# Lifted factorised Metropolis dynamics and the pressure of soft disks

## 1. Premises and conventions

Consider $N\ge 2$ disks at positions $\mathbf r_i=(x_i,y_i)$ in a periodic square box of side $L$, area $V=L^2$ and density $\rho=N/V$. The inverse temperature is $\beta=1/(k_BT)$. The disks interact through the truncated and shifted repulsion

$$
u(r)=\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r_c}\right)^{12}\right]\ (r<r_c),\qquad u(r)=0\ (r\ge r_c),\qquad r_c<\frac L2. \tag{1}
$$

The total energy is $U=\sum_{i<j}U_{ij}$ with $U_{ij}=u(r_{ij})$. Separations are minimum-image separations, with the sign convention $x_{ij}=x_j-x_i$, so that $x_{ij}>0$ means that disk $j$ lies ahead of disk $i$ in the $+x$ direction. The minimum image changes at separations of at least $L/2>r_c$, where $u=0$, so $U$ is continuous on the periodic box.

The target density is the canonical one,

$$
\pi(\mathbf r)=\frac{e^{-\beta U(\mathbf r)}}{Z},\qquad Z=\int d\mathbf r_1\cdots d\mathbf r_N\;e^{-\beta U(\mathbf r)} , \tag{2}
$$

and $\langle\cdot\rangle$ is the average over $\pi$. The derivative of a pair energy with respect to the position of disk $i$ is

$$
a_{ij}=\frac{\partial U_{ij}}{\partial x_i}=-u'(r_{ij})\frac{x_{ij}}{r_{ij}},\qquad a_{ji}=-a_{ij}. \tag{3}
$$

The second relation holds because $U_{ij}$ depends on the difference of the two positions. With $[a]^+=\max(0,a)$, each real $a$ obeys

$$
a=[a]^+-[-a]^+ . \tag{4}
$$

The points $r_{ij}=r_c$, where $u'$ jumps, form a set of measure zero and do not contribute to the integrals below.

## 2. The factorised filter and its small-step limit

For a proposed move from configuration $A$ to configuration $B$, the factorised Metropolis filter accepts with probability

$$
p(A\to B)=\prod_{i<j}\min\left(1,e^{-\beta[U_{ij}(B)-U_{ij}(A)]}\right). \tag{5}
$$

For each pair,

$$
e^{-\beta U_{ij}(A)}\min\left(1,e^{-\beta[U_{ij}(B)-U_{ij}(A)]}\right)=\min\left(e^{-\beta U_{ij}(A)},e^{-\beta U_{ij}(B)}\right),
$$

which is symmetric in $A$ and $B$. The product over pairs is then symmetric too, so $\pi(A)p(A\to B)=\pi(B)p(B\to A)$. With symmetric proposals the filter satisfies detailed balance.

The product can be realised by one independent decision per pair: the move is accepted if every pair accepts. Let the move be $x_i\to x_i+\delta$ with $\delta>0$. The pair energies that contain $i$ change by $a_{ij}\delta+O(\delta^2)$, and the others do not change. Pair $ij$ therefore rejects with probability

$$
1-\min\left(1,e^{-\beta a_{ij}\delta+O(\delta^2)}\right)=\beta[a_{ij}]^+\delta+O(\delta^2). \tag{6}
$$

Two pairs reject in the same step with probability $O(\delta^2)$. A path of fixed length has a number of steps proportional to $1/\delta$, so the expected number of double rejections along a path with bounded derivatives is $O(\delta)$ and vanishes as $\delta\to0$. In this limit a rejection is attributable to one pair, and it occurs with the rate per unit displacement

$$
\lambda_{ij}=\beta[a_{ij}]^+=\beta\left[\frac{\partial U_{ij}}{\partial x_i}\right]^+ . \tag{7}
$$

Since $u'<0$ for $r<r_c$, this rate is positive for interacting disks $j$ ahead of $i$ and zero for disks behind it.

## 3. Lifting: a rejection becomes a transfer of motion

Enlarge the state to $(\mathbf r,i)$, where $i$ labels the active disk. The process has two rules, with the path length $s$ as its time variable:

1. The active disk moves in the $+x$ direction at unit speed, $dx_i/ds=1$, while all other disks rest.
2. With rate $\lambda_{ij}$ the label passes from $i$ to $j$. Positions do not change at this event.

Where the filter (5) would have rejected because of pair $ij$, disk $j$ now takes over the motion. No displacement is undone, and a chain of length $\ell$ contains a total displacement of $\ell$.

**Forward equation.** Let $p(\mathbf r,i;s)$ be the density of the enlarged state. At $s+ds$ the state $(\mathbf r,i)$ is reached either by motion of disk $i$ without an event or by a transfer from some $j$. To first order in $ds$ this gives

$$
\frac{\partial p(\mathbf r,i)}{\partial s}=-\frac{\partial p(\mathbf r,i)}{\partial x_i}-\sum_{j\ne i}\lambda_{ij}\,p(\mathbf r,i)+\sum_{j\ne i}\lambda_{ji}\,p(\mathbf r,j). \tag{8}
$$

**Global balance.** Insert $p(\mathbf r,i)=\pi(\mathbf r)/N$. The first term on the right follows from (2) and (3):

$$
-\frac{\partial\pi}{\partial x_i}=\beta\pi\sum_{j\ne i}a_{ij}.
$$

The incoming rate is $\lambda_{ji}=\beta[a_{ji}]^+=\beta[-a_{ij}]^+$. The right-hand side of (8) becomes

$$
\frac{\beta\pi}{N}\sum_{j\ne i}\left(a_{ij}-[a_{ij}]^++[-a_{ij}]^+\right)=0 \tag{9}
$$

by identity (4). The cancellation takes place pair by pair. Thus $\pi/N$, the canonical density with a uniformly distributed label, is a stationary solution.

**Finite number of events.** The rates diverge as $r_{ij}\to0$, so it remains to show that events do not accumulate. Start from $\pi/N$, and let $q_n(\mathbf r,i;s)$ be the density of those paths that have had at most $n$ events. It is built from free motion with loss, plus transfers out of $q_{n-1}$. The density $\pi/N$ obeys the same construction with transfers out of itself. Since $q_0\le\pi/N$, induction gives $q_n\le\pi/N$ for every $n$. The expected number of events among the first $n$ within length $\ell$ is then at most $\ell\Lambda$, where

$$
\Lambda=\frac1N\sum_i\sum_{j\ne i}\langle\lambda_{ij}\rangle . \tag{10}
$$

This average is finite because $|u'|e^{-\beta u}$ is bounded. The bound does not depend on $n$, so the number of events in a finite length is finite with probability one. The full density consequently has total mass one and does not exceed $\pi/N$, which also has total mass one. The two are equal, and $\pi/N$ is preserved at every $s$.

**Succession of chains.** Drawing a new uniform label after a chain preserves $\pi/N$. Replacing $x$ by $y$ throughout gives chains along $+y$ that preserve the same density. Chains along $+x$ alone conserve every $y_i$, so both directions are needed for the positions to explore the box. Averages over successive chains converge to the stationary averages below if the combined process is ergodic.

## 4. Locating an event for the soft repulsion

Let disk $j$ be ahead of the active disk, with $x_{ij}>0$ at the start of the motion. While $i$ approaches, the pair energy does not decrease, and the integrated rate equals $\beta$ times the energy rise. The probability that this pair has caused no event after displacement $s$ is therefore

$$
\exp\left(-\beta\int_0^s[a_{ij}]^+ds'\right)=e^{-\beta[u(r_{ij}(s))-u(r_{ij}(0))]},\qquad 0\le s<x_{ij}. \tag{11}
$$

Setting this probability equal to a random number $\xi$, uniform on $(0,1)$, fixes the energy rise at the event as $E=-\beta^{-1}\ln\xi$. With $u_0=u(r_{ij}(0))$, inversion of (1) gives the event separation and the event displacement:

$$
r^*=\sigma\left[\frac{u_0+E}{\varepsilon}+\left(\frac{\sigma}{r_c}\right)^{12}\right]^{-1/12},\qquad s^*=x_{ij}-\sqrt{r^{*2}-y_{ij}^2}. \tag{12}
$$

If $r^*\le|y_{ij}|$, the sampled rise exceeds the energy available in this approach, and disk $i$ passes $j$ without an event. For a disk level with or behind the active one, the next approach is through the periodic boundary: $x_{ij}$ is replaced by $x_{ij}+L$ and $u_0$ by zero. Each further approach uses a new $\xi$. The pair decisions are independent, so the smallest $s^*$ over all $j$ determines the next event, unless the remaining chain length is used up first.

## 5. Mean displacement of a chain

Start a chain from $\pi/N$ and run it for a length $\ell>0$. Let $x_{\mathrm{initial}}$ be the position of the first active disk at the start, and $x_{\mathrm{final}}$ the position of the last active disk at the end. The difference is unwrapped: it adds all displacements and all jumps of the active position without reduction to the box. At an event $i\to j$ the active position jumps by $x_{ij}=x_j-x_i$, hence

$$
x_{\mathrm{final}}-x_{\mathrm{initial}}=\ell+\sum_{\text{events } i\to j}x_{ij}. \tag{13}
$$

In the interval $ds$ an event $i\to j$ occurs with probability $\lambda_{ij}\,ds$, given the state. By stationarity the state has density $\pi/N$ at each $s$, so every interval contributes equally:

$$
\frac{\langle x_{\mathrm{final}}-x_{\mathrm{initial}}\rangle_{\mathrm{chains}}}{\ell}=1+\frac{\beta}{N}\sum_i\sum_{j\ne i}\left\langle[a_{ij}]^+x_{ij}\right\rangle. \tag{14}
$$

Group the two ordered terms of each pair. Because $a_{ji}=-a_{ij}$ and $x_{ji}=-x_{ij}$,

$$
[a_{ij}]^+x_{ij}+[a_{ji}]^+x_{ji}=x_{ij}\left([a_{ij}]^+-[-a_{ij}]^+\right)=a_{ij}x_{ij}.
$$

With (3), the mean displacement becomes

$$
\frac{\langle x_{\mathrm{final}}-x_{\mathrm{initial}}\rangle_{\mathrm{chains}}}{\ell}=1-\frac{\beta}{N}\sum_{i<j}\left\langle u'(r_{ij})\frac{x_{ij}^2}{r_{ij}}\right\rangle. \tag{15}
$$

## 6. Identification with the pressure

The pressure is $P=-(\partial F/\partial V)_{N,T}$, where $F=-\beta^{-1}\ln Z$ up to a term independent of $V$. Therefore $\beta P=\partial\ln Z/\partial V$. Write $\mathbf r_i=L\mathbf t_i$, with $\mathbf t_i$ in the unit square:

$$
Z=V^N\int d\mathbf t_1\cdots d\mathbf t_N\;e^{-\beta U(L\mathbf t)} .
$$

At fixed $\mathbf t_i$ each pair separation is proportional to $L$, so $L\,\partial U/\partial L=\sum_{i<j}r_{ij}u'(r_{ij})$. Since $V=L^2$, one has $\partial/\partial V=\frac{1}{2}V^{-1}L\,\partial/\partial L$, and

$$
\beta P=\frac NV-\frac{1}{2}\frac{\beta}{V}\sum_{i<j}\left\langle r_{ij}u'(r_{ij})\right\rangle. \tag{16}
$$

Exchange of the $x$ and $y$ axes leaves the square box and $\pi$ unchanged. The averages of $u'x_{ij}^2/r_{ij}$ and $u'y_{ij}^2/r_{ij}$ are thus equal. Their sum is the average of $u'r_{ij}$, so each is half of it:

$$
\left\langle u'(r_{ij})\frac{x_{ij}^2}{r_{ij}}\right\rangle=\frac12\left\langle r_{ij}u'(r_{ij})\right\rangle .
$$

Inserting this into (15) and dividing (16) by $\rho=N/V$ gives the same expression. Hence

$$
\boxed{\;\frac{\beta P}{\rho}=\frac{\langle x_{\mathrm{final}}-x_{\mathrm{initial}}\rangle_{\mathrm{chains}}}{\ell}\;} \tag{17}
$$

for each $\ell>0$, under the premises of a square periodic box, the pair energy (1) and chains started from $\pi/N$. The free displacement yields the ideal-gas term 1, and the jumps yield the interaction term.

## 7. Numerical illustration: two soft disks

For $N=2$ both sides of (17) reduce to one-dimensional integrals. Define

$$
A=\int_0^{r_c}\left(1-e^{-\beta u(r)}\right)dr,\qquad B=2\pi\int_0^{r_c}r\left(1-e^{-\beta u(r)}\right)dr. \tag{18}
$$

**Pressure from the free energy.** Integrating over one disk position and then over the relative position gives $Z=V(V-B)$, where $B$ does not depend on $V$. With $\rho=2/V$,

$$
\frac{\beta P}{\rho}=\frac V2\left(\frac1V+\frac1{V-B}\right)=1+\frac{B}{2(V-B)}. \tag{19}
$$

**Displacement from the events.** Let $\theta$ be the angle between the separation vector from the active disk to the other disk and the $+x$ axis. The relative position has density $e^{-\beta u}/(V-B)$, and the event rate is $-\beta u'(r)[\cos\theta]^+$. Using $-\beta u'e^{-\beta u}=d(e^{-\beta u})/dr$ and $\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=2$, the mean number of events per unit length is

$$
\Lambda=\frac{2}{V-B}\int_0^{r_c}r\,\frac{d e^{-\beta u}}{dr}\,dr=\frac{2}{V-B}\,A. \tag{20}
$$

The last step is an integration by parts with $u(r_c)=0$. The mean jump length accumulated per unit chain length has an additional factor $r\cos\theta$. With $\int_{-\pi/2}^{\pi/2}\cos^2\theta\,d\theta=\pi/2$ it equals

$$
\frac{\pi}{2(V-B)}\int_0^{r_c}r^2\,\frac{d e^{-\beta u}}{dr}\,dr=\frac{B}{2(V-B)}, \tag{21}
$$

again by parts. This is the interaction term of (19). The ratio of (21) to (20) is the mean jump per event, $J=\frac{1}{4}\,B/A$.

**Values.** Take a model system with box side $L/\sigma=$ 3, an assumed cut-off $r_c/\sigma=$ 1.4 and an assumed coupling $\beta\varepsilon=$ 1. The chain length is $\ell/\sigma=$ 10. Equations (18) to (21) give:

| Quantity | Value |
|---|---|
| $A/\sigma$ | 1.047 |
| $B/\sigma^2$ | 3.478 |
| Event rate $\Lambda\sigma$ | 0.3792 |
| Mean jump per event $J/\sigma$ | 0.8303 |
| Mean number of events per chain $\ell\Lambda$ | 3.792 |
| Mean sum of jumps per chain, divided by $\sigma$ | 3.149 |
| Mean $(x_{\mathrm{final}}-x_{\mathrm{initial}})/\sigma$ | 13.15 |

Dividing the last entry by $\ell/\sigma$ gives $\beta P/\rho=$ 1.315, and the free-energy result (19) gives 1.315. The pressure of this two-disk model is $\beta P\sigma^2=$ 0.2922.

The mean displacement per chain length falls towards the ideal-gas value 1 as the box grows, and at each box side it is larger for stronger coupling. The curves show this ratio, equal to $\beta P/\rho$, for two disks at three values of $\beta\varepsilon$, with the cut-off held at $r_c/\sigma=$ 1.4. The height of a curve above the horizontal line is the contribution of the jumps.

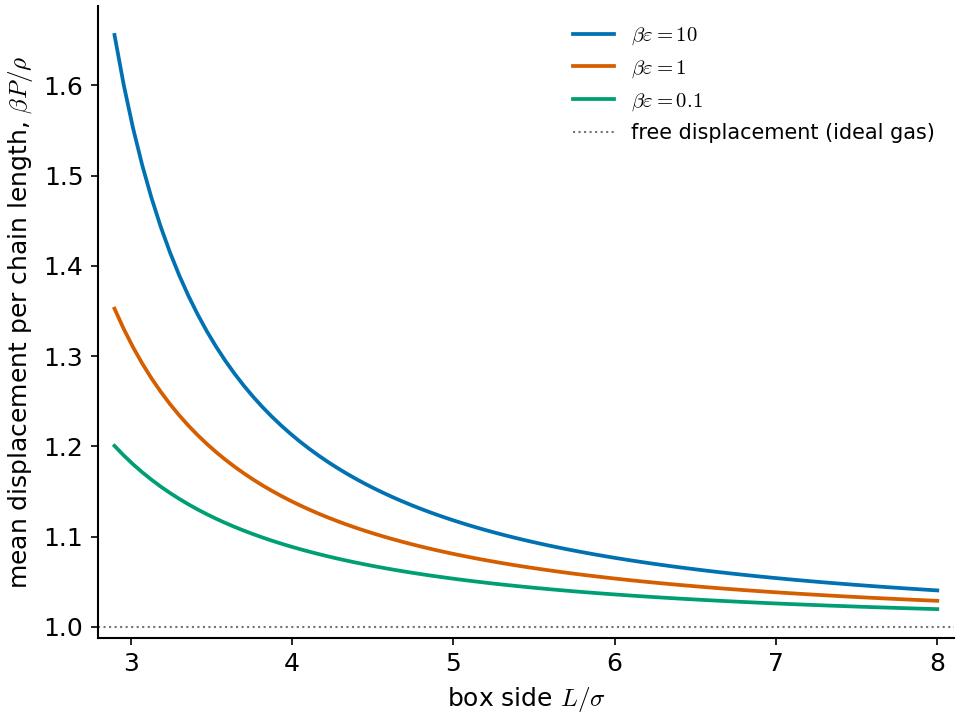

